Dear colleague,

Friction and thermal noise acting on a force-free atom can be integrated over a time step of any length, provided that position and velocity receive correlated random increments. I derive this Ornstein–Uhlenbeck step twice, once by following trajectories and once by following the probability distribution. I then set out what each route assumes and evaluate the step for the atoms of your gold cluster.

THE STEP AND ITS CONVENTIONS

Take one Cartesian component of an atom of mass m, with position x and velocity v, in a bath at temperature T. The friction force is −mγv, so γ > 0 is a rate. No other systematic force acts, which is what I mean by a free atom. The step begins at t = 0 in the state (x₀, v₀) and ends at t = h. Angle brackets denote averages over the bath at a fixed initial state. With kB for Boltzmann's constant, I abbreviate

σ² = kB T/m,   z = γh,   c = exp(−z),   b = (1 − c)/γ.

The result to be proved is

x(h) = x₀ + b v₀ + ξ,   v(h) = c v₀ + η,   (1)

where ξ and η are jointly Gaussian, have zero mean, and have the second moments

Svv = ⟨η²⟩ = σ² (1 − c²),   (2)

Sxv = ⟨ξη⟩ = (σ²/γ)(1 − c)²,   (3)

Sxx = ⟨ξ²⟩ = (σ²/γ²)(2γh − 3 + 4c − c²).   (4)

Neither derivation expands in h, and in that sense the step is exact for the free atom.

FIRST ROUTE: SUMMING THE RESPONSE TO THE NOISE

I start from the Langevin equation,

dx/dt = v,   dv/dt = −γv + ζ(t).   (5)

The random acceleration ζ is a Gaussian process, independent of the initial state, with

⟨ζ(t)⟩ = 0,   ⟨ζ(t) ζ(s)⟩ = 2B δ(t − s).   (6)

The constant B is left open until the temperature fixes it. For any two continuous, non-random functions f and g, write the product of their integrals against ζ as a double integral and average it. The delta function removes one integration and leaves

⟨ ∫₀ʰ f(t) ζ(t) dt · ∫₀ʰ g(s) ζ(s) ds ⟩ = 2B ∫₀ʰ f(s) g(s) ds.   (7)

This rule will give all three second moments once ξ and η are written as such integrals.

Multiply the velocity equation by exp(γt). It becomes d[v exp(γt)]/dt = ζ(t) exp(γt), and integration gives

v(t) = v₀ exp(−γt) + ∫₀ᵗ exp[−γ(t − s)] ζ(s) ds.   (8)

At t = h this is the velocity part of (1), with

η = ∫₀ʰ exp[−γ(h − s)] ζ(s) ds.   (9)

The displacement is the integral of (8) from 0 to h. The first term integrates to b v₀. The second is a double integral over the triangle 0 ≤ s ≤ t ≤ h, and I do the integral over t first. At fixed s the variable t runs from s to h, and exp[−γ(t − s)] integrates to (1 − exp[−γ(h − s)])/γ. This gives the position part of (1), with

ξ = (1/γ) ∫₀ʰ (1 − exp[−γ(h − s)]) ζ(s) ds.   (10)

Let u = h − s be the time that remains after an impulse delivered at s. By (9) and (10), a unit jump of velocity at that moment leaves a velocity exp(−γu) at the end of the step and has by then produced a displacement [1 − exp(−γu)]/γ. Both weights are positive and both multiply the same ζ, so ξ and η are positively correlated. Their means vanish because the mean of ζ does.

Rule (7), applied to (9) with itself, gives

Svv = 2B ∫₀ʰ exp(−2γu) du = (B/γ)(1 − c²).

The mean square velocity at the end of the step is therefore c² v₀² + (B/γ)(1 − c²), which tends to B/γ for large h whatever v₀ was. I require this limit to obey equipartition, m⟨v²⟩ = kB T. That fixes

B = γσ² = γ kB T/m,   (11)

which is the fluctuation–dissipation relation of the model, and turns the last expression for Svv into (2).

For the covariance, apply (7) to the product of (9) and (10), and use 2B/γ = 2σ²:

Sxv = 2σ² ∫₀ʰ [exp(−γu) − exp(−2γu)] du
    = 2σ² [(1 − c)/γ − (1 − c²)/(2γ)]
    = (σ²/γ)(1 − 2c + c²).

This is (3). For the position, apply (7) to (10) with itself:

Sxx = (2σ²/γ) ∫₀ʰ [1 − 2 exp(−γu) + exp(−2γu)] du
    = (2σ²/γ) [h − 2(1 − c)/γ + (1 − c²)/(2γ)]
    = (σ²/γ²)(2γh − 3 + 4c − c²).

This is (4). Finally, every linear combination of ξ and η is a linear functional of the Gaussian process ζ and is therefore Gaussian. The pair is thus jointly Gaussian, and its zero means and the moments (2) to (4) determine its distribution. The first proof is complete.

SECOND ROUTE: TRANSPORTING THE DISTRIBUTION

Now I set aside the random force and everything obtained from it. I assume instead that (x, v) is a Markov process: given the present state, the future is independent of the past. Over a short time δt, starting from velocity v, the position changes by δx = v δt and the velocity change δv has the moments

mean of δv = −γv δt,
mean of (δv)² = 2B δt,
mean of |δv|³ = 0.   (12)

These statements, and the one for δx, hold up to remainders whose mean absolute values vanish faster than δt. The constant B is again open. I also assume that the mean of |v| is finite, so that the characteristic function

G(k, q, t) = ⟨exp[i(kx + qv)]⟩

can be differentiated with respect to q. Here k and q are real, and x and v are taken at time t. Since G is the Fourier transform of the distribution of (x, v), finding G solves the problem.

In the time δt the exponential is multiplied by exp[i(k δx + q δv)]. By the Markov property this factor can be averaged with the present state held fixed. Expand it through second order in δv. The remainder of that expansion is bounded by |q δv|³/6, which by the last line of (12) contributes nothing at order δt. The averaged factor is

1 + (ikv − iγqv − Bq²) δt.

Now average over the present state. A factor iv inside the average is the same as a derivative ∂/∂q acting on G. Dividing by δt and letting δt tend to zero gives

∂G/∂t + (γq − k) ∂G/∂q = −Bq² G.   (13)

This is the Fourier transform of the Kramers equation for the probability density P(x, v, t),

∂P/∂t = −v ∂P/∂x + γ ∂(vP)/∂v + B ∂²P/∂v².

To fix B, I require the Maxwell distribution of velocities to be stationary. Setting k = 0 in G integrates out the position, and the Maxwell distribution has the characteristic function exp(−σ²q²/2). Inserted into (13) with k = 0, it gives −γσ²q² = −Bq². Hence B = γσ², obtained this time from a stationary state.

Equation (13) is of first order and can be solved along characteristics. Hold k fixed and let the second argument of G move along a curve Q(t) that obeys

dQ/dt = γQ − k,   Q(h) = q.   (14)

The solution is Q(t) = k/γ + (q − k/γ) exp[−γ(h − t)], so the curve starts at

Q₀ = Q(0) = cq + (1 − c) k/γ = cq + bk.   (15)

Along this curve the left side of (13) is the total time derivative of G, and

dG/dt = −γσ²Q² G.

The coefficient on the right is itself a total derivative. To see this, use γQ = dQ/dt + k twice:

γQ² = Q dQ/dt + kQ = Q dQ/dt + (k/γ) dQ/dt + k²/γ.

The last expression is the time derivative of Q²/2 + kQ/γ + k²t/γ. It follows that

G(k, Q(t), t) · exp[σ² (Q²/2 + kQ/γ + k²t/γ)]   (16)

is constant along the curve. One such curve passes through each q at time h, so the initial data determine the solution uniquely. At t = 0 the state is sharp, and G(k, Q₀, 0) = exp[i(kx₀ + Q₀v₀)]. Equating the values of (16) at t = 0 and t = h yields

G(k, q, h) = exp[i(kx₀ + Q₀v₀) − σ²Y/2],

Y = (q² − Q₀²) + 2k(q − Q₀)/γ + 2k²h/γ.

With (15), the three terms of Y are

q² − Q₀² = (1 − c²) q² − 2c(1 − c) kq/γ − (1 − c)² k²/γ²,

2k(q − Q₀)/γ = 2(1 − c) kq/γ − 2(1 − c) k²/γ²,

2k²h/γ = 2z k²/γ².

The coefficient of q² in their sum is 1 − c². That of kq/γ is 2(1 − c) − 2c(1 − c) = 2(1 − c)². That of k²/γ² is 2z − 2(1 − c) − (1 − c)² = 2z − 3 + 4c − c². In the phase, (15) gives kx₀ + Q₀v₀ = k(x₀ + b v₀) + q c v₀. Altogether,

G(k, q, h) = exp[ik(x₀ + b v₀) + iq c v₀ − (Sxx k² + 2 Sxv kq + Svv q²)/2],   (17)

with Svv, Sxv and Sxx as written in (2) to (4). This is the characteristic function of a two-dimensional Gaussian with means x₀ + b v₀ and c v₀ and with those second moments about the means. A characteristic function determines its distribution, so (1) to (4) are proved a second time.

WHAT EACH ROUTE ASSUMES

The two routes share their mechanical premises. The motion is classical, the friction is linear in v, no other systematic force acts, and m, γ and T are constant during the step. The noise strength B does not depend on the state. The bath has no memory, which the first route expresses by the delta function in (6) and the second by the Markov property. Neither restricts the size of γh.

The first route assumes a force history for each trajectory, and it uses the properties of that force in separate stages. Linearity of (5) gives (1), (9) and (10) for any force history. The two averages in (6), with independence of the initial state, give the means and the second moments. Equipartition, a condition on a single moment, then fixes B. The Gaussian character of ζ enters in the last step, where it fixes the shape of the distribution. Equations (2) to (4) therefore hold for any noise that satisfies (6), Gaussian or not.

The second route assumes no force history and no Gaussian form for the short-time increments. It needs the Markov property, the three conditions (12), and the stated control of the remainders and of the mean of |v|. Its thermal condition concerns a whole distribution, but serves just to fix B: with B left open, the same calculation gives (17) with B/γ in place of σ². The Gaussian shape is here a conclusion. It rests on the third condition in (12), which cuts off the expansion at q².

A model bath shows that this difference has content. Let the velocity jump by +w or −w, with equal probability, at independent random times with mean rate λ, and choose λw² = 2γσ². This noise satisfies (6), so the first route gives (2) to (4) unchanged. A time interval du contains a jump with probability λ du, and by (9) that jump contributes ±w exp(−γu) to η. Separate intervals are independent, so their characteristic functions multiply and the logarithms add:

ln⟨exp(iqη)⟩ = λ ∫₀ʰ [cos(qw exp(−γu)) − 1] du.

The fourth cumulant of η is the fourth derivative of this expression with respect to q at q = 0:

κ₄ = λw⁴ (1 − c⁴)/(4γ) = σ²w² (1 − c⁴)/2.

A Gaussian has κ₄ = 0, so this bath gives the right covariances and the right equipartition value with a distribution of another shape. It violates the Gaussian premise of the first route. It also violates the third condition (12) of the second, since the mean of |δv|³ is λw³ δt. Both κ₄ and λw³ vanish when w tends to zero at fixed λw².

DRAWING THE STEP

Let R₁ and R₂ be independent Gaussian numbers of zero mean and unit variance, drawn afresh for each step, atom and component. The choice

η = √Svv · R₁,   ξ = (Sxv/Svv) η + √(Sxx − Sxv²/Svv) · R₂

reproduces (2) to (4), as squaring and averaging shows. Put θ = tanh(z/2) = (1 − c)/(1 + c). Then Sxv/Svv = θ/γ. Because 3 − 4c + c² = (1 − c)(3 − c) and (3 − c)(1 + c) + (1 − c)² = 4, the variance left for R₂ is

Sxx − Sxv²/Svv = (σ²/γ²)(2z − 4θ).

The function 2z − 4θ vanishes at z = 0 and has the derivative 2θ², so it is positive for every h > 0. The square root is thus real, and a single random number cannot supply both increments. Substituting η = v(h) − c v₀ and using b − cθ/γ = θ/γ, you obtain the step in working form:

v(h) = c v₀ + √[(1 − c²) kB T/m] · R₁,

x(h) = x₀ + (θ/γ)[v₀ + v(h)] + (σ/γ) √(2z − 4θ) · R₂.   (18)

For small z the leading terms of (2) to (4) are Svv ≈ 2σ²γh, Sxv ≈ σ²γh² and Sxx ≈ (2/3)σ²γh³. The correlation coefficient ρ = Sxv/√(Sxx Svv) therefore tends to √3/2. Shortening the step does not remove the correlation.

The covariance also enters the diffusion coefficient D, defined by the long-time growth 2Dt of the variance of x. Since b + c/γ = 1/γ, equation (1) shows that x + v/γ changes in one step by ξ + η/γ. It performs a random walk with independent increments of variance

Sxx + 2Sxv/γ + Svv/γ² = 2σ²h/γ.

The variance of v stays bounded by σ², so at long times the variance of x grows at the same rate as that of x + v/γ. Hence D = σ²/γ = kB T/(mγ), the Einstein relation, for any h. If you drew ξ and η independently, each with its correct variance, the term 2Sxv/γ would be missing and you would get

D′ = D [1 − (1 − c)²/z].   (19)

The velocity update would be unchanged, so a check of the kinetic temperature of a free atom would not reveal the error.

YOUR GOLD CLUSTER

Take an Au atom of mass 196.97 amu at T = 300 K, with h = 5 fs. Its thermal velocity per component is σ = 113 m/s. To include the interatomic force F, add Fh/(2m) to the velocity before (18) and again after it, evaluating F at the current positions each time. For a single atom, the numbers below describe the force-free stage between these two half kicks. The friction rate is an assumed parameter of the thermostat, so they are properties of this model.

With an assumed γ = 1 ps⁻¹, z = 0.00500 and c = 0.99501. The velocity noise has a standard deviation of 11.2 m/s and the position noise one of 0.0324 pm. Their covariance is 0.315 pm²/ps, which makes ρ = 0.8655, against the short-step limit of 0.8660. The coefficient of R₂ in (18) is 0.0162 pm.

With a stronger assumed friction, γ = 200 ps⁻¹, z = 1 and c = 0.368. The standard deviations become 105 m/s and 0.326 pm, the covariance 25.3 pm²/ps, and ρ = 0.741.

For the centre of mass of an isolated cluster, the free step describes the whole motion. Let all N atoms have the same mass and friction rate and independent noises, and let the interatomic forces sum to zero. The half kicks then cancel in the average over atoms. Averaging (1) gives the same step for the centre of mass, with all three second moments divided by N, that is, with m replaced by Nm. Its diffusion coefficient is kB T/(Nmγ), whatever the interatomic potential. For N = 55 this is 2.30 × 10⁻¹⁰ m²/s at the weaker friction and 1.15 × 10⁻¹² m²/s at the stronger. By (19), leaving out the position–velocity covariance would lower these values by 0.498% and 40.0%, respectively.

The correlation between the two increments is strongest for short steps, where ρ approaches √3/2, yet leaving it out harms the diffusion coefficient most near z = 1. The figure shows ρ from (2) to (4) and D′/D from (19), both of which depend on z = γh alone. The points mark your step of h = 5 fs at γ = 1 ps⁻¹ and at γ = 200 ps⁻¹; the stronger friction lies close to the minimum of D′/D.

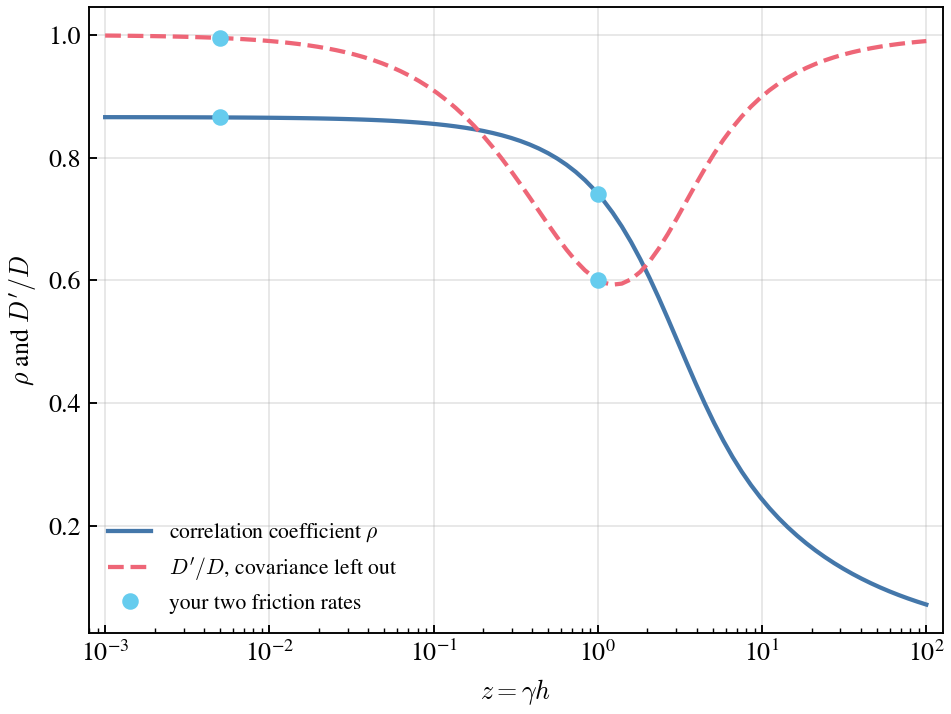

With best wishes